Dear colleague,

A 3 nm thermal GeO₂ film on Ge(111) is to be removed at 500 °C as GeO vapour. How does the clean-up time respond, in sign and size, if you change the film thickness, the temperature, the GeO vapour above the film, the moment of heating or the crystal face? One balance of atoms and one diffusion law, with assumed activation energies, answer the first four for a model oxide and show what the fifth depends on.

## The rate law

**Premises.** The film is uniform and no oxygen arrives from the gas. Oxygen vacancies form at the Ge interface, diffuse through the oxide and are used up at the outer surface. The two boundary reactions hold the vacancy concentrations at $c_i$ (interface) and $c_s$ (surface), with $\Delta c=c_i-c_s>0$. Vacancies are dilute, so I neglect those stored in the film and take a steady profile at each thickness. I use these premises down to zero thickness.

**Atom count.** At the interface, one substrate Ge atom takes two oxygen atoms from the oxide. This builds one new GeO₂ unit and leaves two vacancies $\square$:

$$\mathrm{Ge}+2\,\mathrm{O_{oxide}}\rightarrow \mathrm{GeO_2}+2\,\square .$$

At the outer surface, a GeO₂ unit that contains one vacancy leaves as one GeO molecule. Two such emissions use up the two vacancies. The full cycle therefore removes two units at the surface and adds one at the interface:

$$\mathrm{Ge}+\mathrm{GeO_2}\rightarrow 2\,\mathrm{GeO}(g).$$

Each emitted GeO costs the film a net half unit of GeO₂.

**Thickness.** Let $h$ be the thickness, $D$ the vacancy diffusion coefficient and $n_{ox}$ the number of GeO₂ units per volume. The steady vacancy flux towards the surface is $J=D\,\Delta c/h$, and it equals the net GeO emission per area and time. Hence

$$\frac{dh}{dt}=-\frac{J}{2n_{ox}}=-\frac{D\,\Delta c}{2n_{ox}h}.$$

Multiplying by $2h$ and integrating from $h_0$ at $t=0$, with $D$ and $\Delta c$ constant, gives

$$h^2=h_0^2-\frac{D\,\Delta c}{n_{ox}}\,t,\qquad t_c=\frac{n_{ox}h_0^2}{D\,\Delta c}.$$

The emission integrated over $t_c$ is $2n_{ox}h_0$ molecules per area. This is the number of oxygen atoms in the original film, as the atom count demands.

## The reference case

I use a model oxide with these assumed parameters at 500 °C: $n_{ox}$ = 2 × 10²² cm⁻³, $D$ = 10⁻¹² cm²/s and $c_i$ = 2 × 10¹⁹ cm⁻³. The reference surface has $c_s=0$. All times below belong to this model. For $h_0$ = 3 nm it gives

$t_c$ = 90 s.

The diffusion time $h_0^2/D$ divided by $t_c$ equals $\Delta c/n_{ox}$, here 0.00100. The profile thus adjusts in a time much shorter than the clean-up, in line with the steady-profile premise.

## Change 1: a thicker film

*Let the initial thickness be 4 nm, with all else fixed.*

**Reasoning.** The time must rise, for two reasons. There is more oxide to remove, and the added oxide lengthens the diffusion path while it is being removed. The rise is therefore steeper than proportional.

**Calculation.** The time scales as $h_0^2$. It grows by the factor 1.78, to 160 s, while the thickness grows by the factor 1.33.

## Change 2: a hotter anneal

*Let the whole anneal run at 550 °C, with the initial thickness back at 3 nm.*

**Reasoning.** In the model, both vacancy motion and vacancy formation are thermally activated. Heating makes each vacancy faster and also raises $c_i$. Both effects shorten the time, and their factors multiply.

**Calculation.** Take assumed activation energies $E_D$ = 1.2 eV for $D$ and $E_c$ = 0.8 eV for $c_i$, and keep $c_s=0$ and $n_{ox}$ fixed. With absolute temperatures $T_0$ and $T_1$, the speed-up is

$$s=\exp\!\left[\frac{E_D+E_c}{k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right].$$

Its value is 6.19, so the time falls to 14.5 s. The ratio $c_i/n_{ox}$ is then 0.00207, still below 1/100.

The same formula tells you how much heating would cancel Change 1. Setting $s=(h_1/h_0)^2$, where $h_1$ is the larger thickness, gives

$$\frac1{T_2}=\frac1{T_0}-\frac{2k_B}{E_D+E_c}\ln\frac{h_1}{h_0}.$$

A rise of 15.1 K brings the thicker film back to the reference time.

## Change 3: GeO vapour above the film

*Return to 500 °C and let GeO vapour hold $c_s$ at 0.25 of $c_i$.*

**Reasoning.** Returning GeO runs the emission step backwards: each molecule adds a GeO₂ unit with one vacancy. This raises the vacancy concentration at the surface. With $c_i$ fixed, the gradient that drives vacancies outward becomes weaker, so clean-up slows down.

**Calculation.** Now $\Delta c=c_i-c_s$, and the time is multiplied by $1/(1-c_s/c_i)$ = 1.33. It becomes 120 s. As $c_s$ approaches $c_i$, the predicted time grows without bound.

## Change 4: heat for half the film

*With $c_s=0$ again, use 550 °C for one half of the thickness and 500 °C for the other. Which half should be hot?*

**Reasoning.** The outward path is longest at the start, so the first half of the thickness goes more slowly than the second. A speed-up saves most time where most time is spent. Heat early.

**Calculation.** At constant temperature, the time between two thicknesses is proportional to the difference of their squares. Going from $h_0$ to $h_0/2$ takes $3/4$ of $t_c$, and the rest takes $1/4$. If the temperature switches at $h_0/2$ and the profile adjusts at once,

$$t_{early}=t_c\left(\frac{3}{4s}+\frac14\right),\qquad t_{late}=t_c\left(\frac34+\frac1{4s}\right).$$

Early heating gives 33.4 s and late heating gives 71.1 s. Both beat the reference, but early heating beats it by more.

Early heating flattens the steep first half of the time curve, whereas late heating follows the reference up to the switch and flattens only the gentler second half. The curves show the elapsed time against the thickness removed, for $h_0$ = 3 nm and $c_s=0$, with the hot half at 550 °C and everything else at 500 °C. Their right-hand ends are the clean-up times.

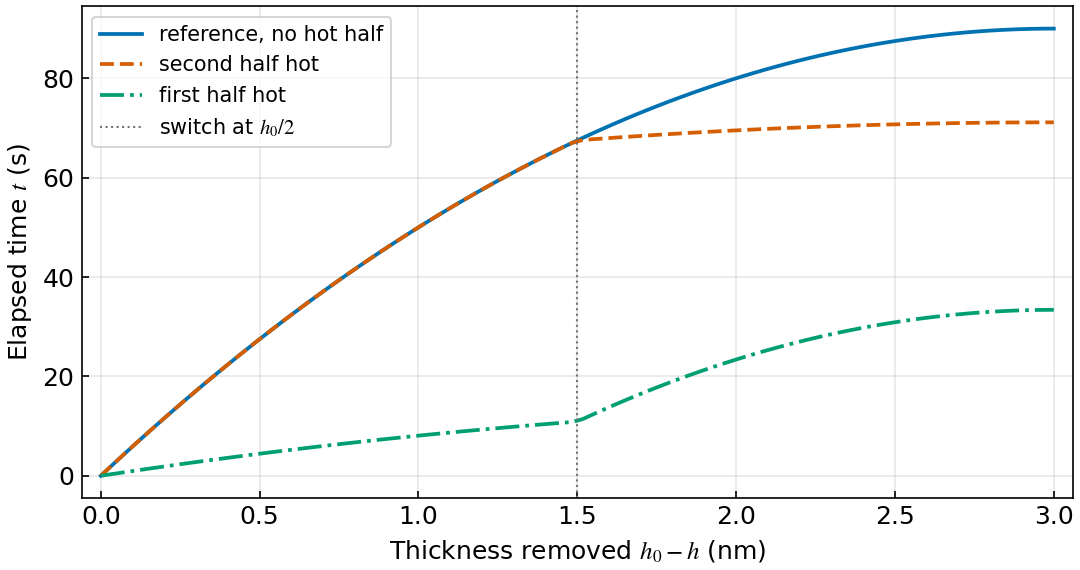

## Change 5: another crystal face

*Replace Ge(111) by Ge(001) under the same oxide, at 500 °C throughout.*

**Reasoning.** The substrate supplies Ge atoms and sets the interface concentration. Its orientation does not appear separately in the atom count or in the diffusion path. If $c_i$, $D$, $n_{ox}$ and $h_0$ stay the same, the time stays the same.

**Calculation.** If the new face changes $c_i$ to $r c_i$ while $c_s=0$, then $t_c$ changes to $t_c/r$. A face that doubles the interface concentration halves the time; one that halves it doubles the time. Within these premises, a measured ratio of clean-up times for equal oxides therefore gives the inverse ratio of their interface vacancy concentrations.